# The lattice Hohenberg–Kohn theorem and its rank condition

**Problem.** A fixed number of spinless fermions moves on a finite lattice. Find the condition under which the site occupations of a ground state determine the on-site potential up to an additive constant. Give a class of Hamiltonians for which the condition holds at every potential, and examine two fermions on a ring of four sites.

## Premises and conventions

**P1 (states).** The lattice has $M\ge 2$ sites with fermion operators $c_i$, $c_i^\dagger$ and occupation operators $n_i=c_i^\dagger c_i$. The particle number $N$ is fixed, with $0<N<M$. A *configuration* is a set $I=\{i_1<\dots<i_N\}$ of occupied sites. Its state is defined with the creation operators in ascending order:

$$|I\rangle=c_{i_1}^\dagger c_{i_2}^\dagger\cdots c_{i_N}^\dagger|0\rangle .$$

These $\binom MN$ states form an orthonormal basis, and a general state is $\Psi=\sum_I\Psi_I|I\rangle$. The *support* of $\Psi$ is the set of configurations with $\Psi_I\neq0$.

**P2 (Hamiltonian).** A potential is a real vector $v=(v_1,\dots,v_M)$, and

$$H(v)=H_0+\hat v,\qquad \hat v=\sum_{i=1}^M v_i n_i .$$

The operator $H_0$ contains the hopping and the interaction. It is Hermitian, conserves the particle number and is the same for all potentials that are compared. Since $n_i|I\rangle$ equals $|I\rangle$ for $i\in I$ and vanishes otherwise, the potential is diagonal in the configuration basis:

$$\hat v\,|I\rangle=v(I)\,|I\rangle,\qquad v(I)\equiv\sum_{i\in I}v_i . \tag{1}$$

**P3 (ground states).** A ground state is a normalised $N$-particle eigenvector of $H(v)$ with the lowest eigenvalue $E$, which may be degenerate. Its density is

$$\rho_i=\langle\Psi|n_i|\Psi\rangle=\sum_{I\ni i}|\Psi_I|^2 , \tag{2}$$

so that $\sum_i\rho_i=N$ and $\langle\Psi|\hat v|\Psi\rangle=v\cdot\rho$.

Write $\mathbf 1$ for a vector whose entries all equal 1. For real $\kappa$ we have $H(v+\kappa\mathbf 1)=H(v)+\kappa N$, so a constant shift changes no eigenvector. We therefore say that $\rho$ *determines the potential* if every $v'$ that has a ground state of density $\rho$ is of the form $v+\kappa\mathbf 1$.

## Step 1. Equal densities imply a shared ground state

Expand a normalised state $\Phi$ in orthonormal eigenvectors $|k\rangle$ of $H(v)$ with eigenvalues $E_k\ge E$. Then

$$\langle\Phi|H(v)|\Phi\rangle-E=\sum_k(E_k-E)\,|\langle k|\Phi\rangle|^2\ge0 . \tag{3}$$

The sum vanishes if and only if $\Phi$ has no component with $E_k>E$, that is, if and only if $\Phi$ is a ground state. This is the Rayleigh–Ritz principle together with its case of equality.

Let $\Psi$ be a ground state of $H(v)$ with energy $E$ and density $\rho$. Let $\Psi'$ be a ground state of $H(v')$ with energy $E'$ and density $\rho'$. Put $u=v-v'$. By P2, $H(v)-H(v')=\hat u$, and each state can serve as a trial state for the other Hamiltonian:

$$\langle\Psi'|H(v)|\Psi'\rangle-E=E'-E+u\cdot\rho'\ge0,$$

$$\langle\Psi|H(v')|\Psi\rangle-E'=E-E'-u\cdot\rho\ge0 .$$

The ground-state energies cancel in the sum of the two lines, which is

$$D\equiv u\cdot(\rho'-\rho)\ge0 . \tag{4}$$

If $\rho'=\rho$, then $D=0$. Two non-negative numbers with zero sum both vanish, so the case of equality in (3) applies to each line. Hence $\Psi$ is also a ground state of $H(v')$, and $\Psi'$ is also a ground state of $H(v)$. Conversely, if $\Psi$ is a ground state of $H(v')$, then $v'$ has a ground state of density $\rho$.

**Result of Step 1.** A potential $v'$ has a ground state of density $\rho$ if and only if $\Psi$ itself is a ground state of $H(v')$. No assumption about degeneracy has entered.

## Step 2. One equation for each configuration in the support

Let $\Psi$ be a shared ground state, so that $H(v)\Psi=E\Psi$ and $H(v')\Psi=E'\Psi$. Subtracting the equations removes $H_0$:

$$\hat u\,\Psi=(E-E')\,\Psi .$$

Project on $\langle I|$ and use (1):

$$\big[u(I)-(E-E')\big]\,\Psi_I=0\qquad\text{for every } I .$$

Where $\Psi_I\ne0$ we may divide by it, which gives

$$\sum_{i\in I}(v_i-v_i')=E-E'\qquad\text{for every } I \text{ in the support of }\Psi . \tag{5}$$

The right side is the same for all these configurations. A configuration with $\Psi_I=0$ imposes no condition. It remains to decide whether the linear system (5) forces all $u_i$ to be equal.

## Step 3. The occupation matrix and the rank condition

Define the *occupation matrix* $Q$ of $\Psi$. It has one row for each configuration in the support and one column for each site:

$$Q_{Ii}=\begin{cases}1,& i\in I,\\ 0,& i\notin I.\end{cases}$$

Then $(Qu)_I=u(I)$, and (5) becomes

$$Qu=(E-E')\,\mathbf 1 . \tag{6}$$

Every row contains $N$ ones, so $Q\mathbf 1=N\mathbf 1$, where each $\mathbf 1$ has the length that the product requires. Because $N>0$, the constant vector $(E-E')\mathbf 1/N$ is a particular solution of (6). The general solution is this vector plus a solution of the homogeneous system:

$$v-v'-\frac{E-E'}{N}\,\mathbf 1\in\ker Q . \tag{7}$$

The same relation $Q\mathbf 1=N\mathbf 1$ shows that no non-zero constant vector lies in $\ker Q$. By the rank–nullity theorem, (7) thus leaves $M-\operatorname{rank}Q$ independent directions in addition to the constant shift. If there are none, the potential is fixed:

$$\operatorname{rank}Q=M\quad\Longrightarrow\quad v_i-v_i'=\frac{E-E'}{N}\quad\text{for all } i . \tag{8}$$

Two necessary conditions for rank $M$ follow from the definition of $Q$. First, the support must contain at least $M$ configurations, since the rank cannot exceed the number of rows. Second, every site must have $0<\rho_i<1$. To see this, let $\delta_i$ be the unit vector of site $i$. If $\rho_i=0$, column $i$ of $Q$ vanishes by (2), and $\delta_i$ is in the kernel. If $\rho_i=1$, column $i$ consists of ones, and the non-zero vector $\delta_i-\mathbf 1/N$ is in the kernel.

## Step 4. The freedom left when the rank is smaller

Take $w\in\ker Q$. In the sum

$$\hat w\,\Psi=\sum_I w(I)\,\Psi_I\,|I\rangle$$

each term vanishes, because $w(I)=0$ inside the support and $\Psi_I=0$ outside it. Therefore $H(v+w)\Psi=E\Psi$: the state remains an eigenvector with unchanged eigenvalue. It remains a *ground* state if and only if no other eigenvalue has fallen below $E$, that is, if and only if $H(v)+\hat w-E$ is positive semidefinite. Together with Step 1 and (7), this gives the set of all potentials that have a ground state of density $\rho$:

$$\mathcal V(\rho)=\big\{\,v+\kappa\mathbf 1+w\;:\;\kappa\in\mathbb R,\ \ w\in\ker Q,\ \ H(v)+\hat w-E\ge0\,\big\}. \tag{9}$$

Now suppose that $\Psi$ is non-degenerate, and let $\Delta>0$ be the distance from $E$ to the next eigenvalue of $H(v)$. Since $\Psi$ is an eigenvector of the Hermitian operator $H(v+w)$, its orthogonal complement is invariant under that operator. For a normalised $\Phi$ in the complement, (3) and (1) give

$$\langle\Phi|H(v)+\hat w-E|\Phi\rangle\ \ge\ \Delta+\sum_I w(I)\,|\Phi_I|^2\ \ge\ \Delta-\max_I|w(I)| ,$$

where the maximum runs over all configurations. Hence $\Psi$ remains the non-degenerate ground state whenever

$$w\in\ker Q\qquad\text{and}\qquad\max_I|w(I)|<\Delta . \tag{10}$$

If $\operatorname{rank}Q<M$, the kernel contains a non-zero vector, which is not constant by Step 3. A sufficiently small multiple of it satisfies (10). The density then belongs to a continuum of potentials that differ by more than a constant. For a non-degenerate ground state the rank condition is therefore necessary as well as sufficient.

## Step 5. Full support gives full rank

Assume that $\Psi_I\neq0$ for every configuration, and let $w\in\ker Q$. Choose two different sites $i$ and $j$. The inequality $0<N<M$ is equivalent to $0\le N-1\le M-2$, so there is a set $K$ of $N-1$ sites that contains neither $i$ nor $j$. Both $K\cup\{i\}$ and $K\cup\{j\}$ label rows of $Q$, and

$$0=w(K\cup\{i\})-w(K\cup\{j\})=w_i-w_j .$$

Thus $w$ is constant, and a constant vector in the kernel is zero. It follows that $\operatorname{rank}Q=M$.

Neither bound on $N$ can be dropped. For $N=0$ or $N=M$ there is a single configuration, and every potential gives the same density, with all $\rho_i=0$ or all $\rho_i=1$.

## Step 6. Perron–Frobenius positivity gives full support

For this step we add a premise on the matrix of $H_0$.

**P4 (signs and connectivity).** (a) All off-diagonal elements $\langle I|H_0|J\rangle$ are real and non-positive. (b) Any two configurations are joined by a sequence of configurations in which successive members have a non-zero matrix element.

By (1) the potential changes no off-diagonal element. Both properties therefore pass to the matrix $H_{IJ}=\langle I|H(v)|J\rangle$ for every $v$.

Let $\Psi$ be any ground state, and define the normalised state $\Phi$ by $\Phi_I=|\Psi_I|$. The diagonal terms of the two energy expectation values agree, so

$$\langle\Psi|H|\Psi\rangle-\langle\Phi|H|\Phi\rangle=\sum_{I\ne J}H_{IJ}\Big[\operatorname{Re}(\Psi_I^*\Psi_J)-|\Psi_I||\Psi_J|\Big]\ge0 ,$$

because both factors in each term are non-positive. The energy of $\Phi$ is thus at most $E$, and by (3) $\Phi$ is a ground state. Row $I$ of its eigenvalue equation reads

$$\sum_{J\neq I}H_{IJ}\,\Phi_J=(E-H_{II})\,\Phi_I .$$

Suppose that $\Phi_I=0$ for some $I$. The left side is then a vanishing sum of non-positive terms, so $\Phi_J=0$ for each $J$ with $H_{IJ}\neq0$. Repeating this argument along the sequences of P4(b) gives $\Phi=0$, which contradicts the normalisation. Hence no ground state has a vanishing coefficient.

If there were two linearly independent ground states, a non-zero combination of them could be chosen to vanish on one configuration. That has just been excluded. The ground state is therefore non-degenerate and equals $\Phi$ up to a phase, with all $\Phi_I>0$. This is the Perron–Frobenius theorem for the matrix $H$. By Step 5 the occupation matrix has rank $M$.

## Step 7. The fermion sign on a chain and on a ring

For $M\ge3$ and $t>0$ take

$$H_0=-t\sum_{i=1}^{M-1}\big(c_{i+1}^\dagger c_i+c_i^\dagger c_{i+1}\big)-\sigma t\,\big(c_1^\dagger c_M+c_M^\dagger c_1\big)+W, \tag{11}$$

where $W$ is a real function of the occupation operators and hence diagonal. The values $\sigma=0$, $+1$ and $-1$ define the open chain, the periodic ring and the antiperiodic ring.

Let $i\in I$ and $j\notin I$. The operator $c_i$ anticommutes past the occupied sites below $i$, and $c_j^\dagger$ then anticommutes past the remaining occupied sites below $j$. Sites below both contribute twice and drop out, which leaves

$$c_j^\dagger c_i\,|I\rangle=(-1)^{\nu}\,\big|(I\setminus\{i\})\cup\{j\}\big\rangle ,$$

with $\nu$ the number of occupied sites strictly between $i$ and $j$. A hop between $i$ and $i+1$ has $\nu=0$ and matrix element $-t$. A hop between $1$ and $M$ passes all other particles, so that $\nu=N-1$, and its matrix element is

$$-\sigma t\,(-1)^{N-1}=\sigma t\,(-1)^N . \tag{12}$$

Property P4(b) holds for each $\sigma$. From any configuration, move the lowest particle step by step to site 1, the next to site 2, and so on. These hops join every configuration to $\{1,\dots,N\}$. Property P4(a) holds if $\sigma(-1)^N\le0$, which covers the open chain with any $N$, the periodic ring with odd $N$ and the antiperiodic ring with even $N$.

## The theorem

Under P1–P3, let $\Psi$ be a ground state of $H(v)$ with density $\rho$ and occupation matrix $Q$.

1. The potentials with a ground state of density $\rho$ form the set (9), and $\Psi$ is a ground state for all of them.
2. If $\operatorname{rank}Q=M$, the density determines the potential up to a constant.
3. If $\operatorname{rank}Q<M$ and $\Psi$ is non-degenerate, the density does not determine the potential. The potential can be varied within $\ker Q$ at least over the range (10).
4. If P4 holds as well, then for every $v$ the ground state is non-degenerate, has full support and satisfies $\operatorname{rank}Q=M$.

## Step 8. Two fermions on a four-site ring

Set $M=4$, $N=2$ and $W=U(n_1n_2+n_2n_3+n_3n_4+n_4n_1)$ with real $U$ in (11). Order the configurations as $12, 23, 34, 14, 13, 24$. The first four have adjacent particles and interaction energy $U$. The closing bond links $12$ with $24$ and $34$ with $13$, with the element $\sigma t$ given by (12). Consider the potentials

$$v=\lambda p+\mu q,\qquad p=(1,1,-1,-1),\qquad q=(1,-1,-1,1).$$

In the chosen order the sums $v(I)$ are $2\lambda,\,-2\mu,\,-2\lambda,\,2\mu,\,0,\,0$, and

$$H=\begin{pmatrix}U+2\lambda&0&0&0&-t&\sigma t\\0&U-2\mu&0&0&-t&-t\\0&0&U-2\lambda&0&\sigma t&-t\\0&0&0&U+2\mu&-t&-t\\-t&-t&\sigma t&-t&0&0\\\sigma t&-t&-t&-t&0&0\end{pmatrix}. \tag{13}$$

### Antiperiodic ring, σ = −1

Here P4 holds, so all six coefficients can be taken positive and $\operatorname{rank}Q=4$. The last two rows of the eigenvalue equation are

$$E\Psi_{13}=E\Psi_{24}=-t\,(\Psi_{12}+\Psi_{23}+\Psi_{34}+\Psi_{14}).$$

They give $E<0$ and $\Psi_{13}=\Psi_{24}\equiv y$. The first four rows give the coefficients of the adjacent configurations, and inserting these into the last row gives the energy:

$$\Psi_I=\frac{2ty}{U+v(I)-E},\qquad E+\sum_{I\ \text{adjacent}}\frac{2t^2}{U+v(I)-E}=0 . \tag{14}$$

Positivity requires $E<U-2\max(|\lambda|,|\mu|)$. On that interval the left side of the second equation increases from $-\infty$ to $+\infty$, so it has one root there. Normalisation fixes $y$, and (2) gives the density.

### Periodic ring, σ = +1

Now P4(a) fails. The product of the matrix elements around the loop $12\to13\to23\to24\to12$ is $-t^4$. A change of the phases of the basis states leaves this product unchanged, and four negative elements would give a positive product. No choice of phases therefore restores P4(a).

Introduce $|d_\pm\rangle=(|13\rangle\pm|24\rangle)/\sqrt2$. By (13), $|d_-\rangle$ couples to $|12\rangle$ and $|34\rangle$, while $|d_+\rangle$ couples to $|14\rangle$ and $|23\rangle$. In the ordered bases $A=(|12\rangle,-|34\rangle,|d_-\rangle)$ and $B=(|14\rangle,|23\rangle,|d_+\rangle)$ the Hamiltonian splits into two blocks:

$$H=h(\lambda)\oplus h(\mu),\qquad h(x)=\begin{pmatrix}U+2x&0&-\sqrt2\,t\\0&U-2x&-\sqrt2\,t\\-\sqrt2\,t&-\sqrt2\,t&0\end{pmatrix}. \tag{15}$$

The matrix $h(x)$ has non-positive, connected off-diagonal elements. By the argument of Step 6 its lowest eigenvalue $e(x)$ is simple and has a normalised eigenvector $(a,b,g)$ with positive entries. The first two rows give

$$a=\frac{\sqrt2\,t\,g}{U+2x-e},\qquad b=\frac{\sqrt2\,t\,g}{U-2x-e}, \tag{16}$$

and the third row, $-\sqrt2\,t\,(a+b)=eg$, identifies $e(x)$ as the root below $U-2|x|$ of

$$e+\frac{2t^2}{U+2x-e}+\frac{2t^2}{U-2x-e}=0 . \tag{17}$$

This equation is unchanged under $x\to-x$, so $e(x)$ is even. The Hellmann–Feynman theorem for a simple eigenvalue gives $de/dx=2(a^2-b^2)$. For $x>0$, (16) shows that $a<b$. Hence $e$ decreases strictly with $|x|$, and the ground state lies in the block with the larger of $|\lambda|$ and $|\mu|$.

For $|\mu|<|\lambda|$ the ground state is non-degenerate and, with $a$, $b$, $g$ taken at $x=\lambda$, equals

$$\Psi_A=a\,|12\rangle-b\,|34\rangle+\frac{g}{\sqrt2}\big(|13\rangle-|24\rangle\big),$$

$$\rho_1=\rho_2=a^2+\tfrac12g^2,\qquad\rho_3=\rho_4=b^2+\tfrac12g^2 . \tag{18}$$

Neither the state nor its density depends on $\mu$. The occupation matrix, with rows $12, 34, 13, 24$, is

$$Q_A=\begin{pmatrix}1&1&0&0\\0&0&1&1\\1&0&1&0\\0&1&0&1\end{pmatrix}.$$

The equations $Q_Aw=0$ give $w_2=w_3=-w_1$ and $w_4=w_1$. The kernel is thus spanned by $q$, and the rank is 3. The state $\Psi_A$ is a ground state as long as $e(\lambda)\le e(\mu)$, so (9) becomes

$$\mathcal V(\rho)=\{\lambda p+\mu q+\kappa\mathbf 1\;:\;|\mu|\le|\lambda|,\ \kappa\in\mathbb R\}. \tag{19}$$

For $\lambda=0$, where $\Psi_A$ is degenerate at $v=0$, the interval in (19) shrinks to the point $\mu=0$. The uniform density $\rho_i=1/2$ then determines the potential although the rank is 3. The premise of non-degeneracy in part 3 of the theorem therefore cannot be omitted.

For $|\mu|>|\lambda|$ the ground state is $\Psi_B=a|14\rangle+b|23\rangle+g|d_+\rangle$, with the coefficients taken at $x=\mu$. It has $\rho_1=\rho_4=a^2+g^2/2$ and $\rho_2=\rho_3=b^2+g^2/2$. Its occupation matrix has rank 3 and a kernel spanned by $p$.

## Numerical illustration

Let the ring model four semiconductor quantum dots holding two spin-polarised electrons, with the assumed parameters $t$ = 1 meV and $U$ = 0.5 meV. Fix $\lambda$ = 1 meV and compare $\mu=0$, $\mu_1$ = 0.5 meV and $\mu_2$ = 1.5 meV, so that $\mu_1<\lambda<\mu_2$. Equations (16) and (17) for the periodic ring and (14) for the antiperiodic ring give the following ground states of the model.

| $\sigma$ | $\mu$ (meV) | $E$ (meV) | $\rho_1$ | $\rho_2$ | $\rho_3$ | $\rho_4$ | rank $Q$ |
|---|---|---|---|---|---|---|---|
| +1 | 0 | -2.468 | 0.181 | 0.181 | 0.819 | 0.819 | 3 |
| +1 | 0.5 | -2.468 | 0.181 | 0.181 | 0.819 | 0.819 | 3 |
| +1 | 1.5 | -3.191 | 0.104 | 0.896 | 0.896 | 0.104 | 3 |
| −1 | 0 | -2.931 | 0.309 | 0.309 | 0.691 | 0.691 | 4 |
| −1 | 0.5 | -2.976 | 0.276 | 0.370 | 0.724 | 0.630 | 4 |

**Periodic ring.** The first two rows belong to the same state $\Psi_A$, with $a$ = 0.159, $b$ = 0.815 and $g$ = 0.558. At $\mu=0$ the gap is $\Delta=e(0)-e(\lambda)$ = 0.703 meV. Since $\max_I|\mu q(I)|=2|\mu|$, the bound (10) guarantees an unchanged ground state for $|\mu|$ below 0.351 meV. The full interval (19) is wider and extends to 1 meV. At $\mu_1$ the gap has narrowed to 0.514 meV, while the energy and the density are unchanged. At $\mu_2$ the state $\Psi_A$ is still an eigenvector, but it lies 0.723 meV above $\Psi_B$, and the ground-state density is different.

**Antiperiodic ring.** Take $v=\lambda p$ and $v'=\lambda p+\mu_1q$, so that $u=-\mu_1q$. By (1), $q\cdot\rho=2(\Psi_{14}^2-\Psi_{23}^2)$, which vanishes at $\mu=0$ by (14). Equation (4) then gives $D=2\mu_1(\Psi_{23}'^{\,2}-\Psi_{14}'^{\,2})$ = 0.0939 meV. This value is positive, so the two densities differ.

The same two potentials, whose difference is not constant, thus give one density on the periodic ring, where the rank is 3, and two different densities on the antiperiodic ring, where the rank is 4.

The amplitude $\mu$ is varied continuously in the figure, which shows $\rho_1$ and $\rho_2$ for both rings at $\lambda$ = 1 meV, $t$ = 1 meV and $U$ = 0.5 meV. On the periodic ring both occupations stay at 0.181 for $\mu<\lambda$, so the density cannot distinguish the potentials in (19); at $\mu=\lambda$ the ground state changes from $\Psi_A$ to $\Psi_B$ and $\rho_2$ jumps to 0.819. On the antiperiodic ring the occupations vary smoothly and have no plateau, so each $\mu$ has its own density.

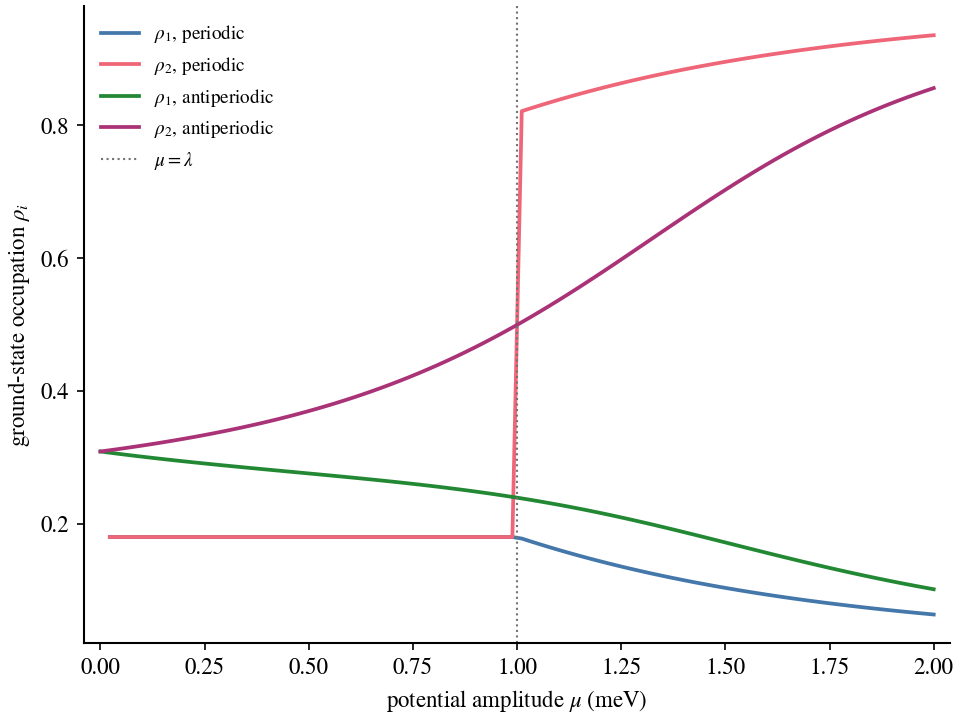

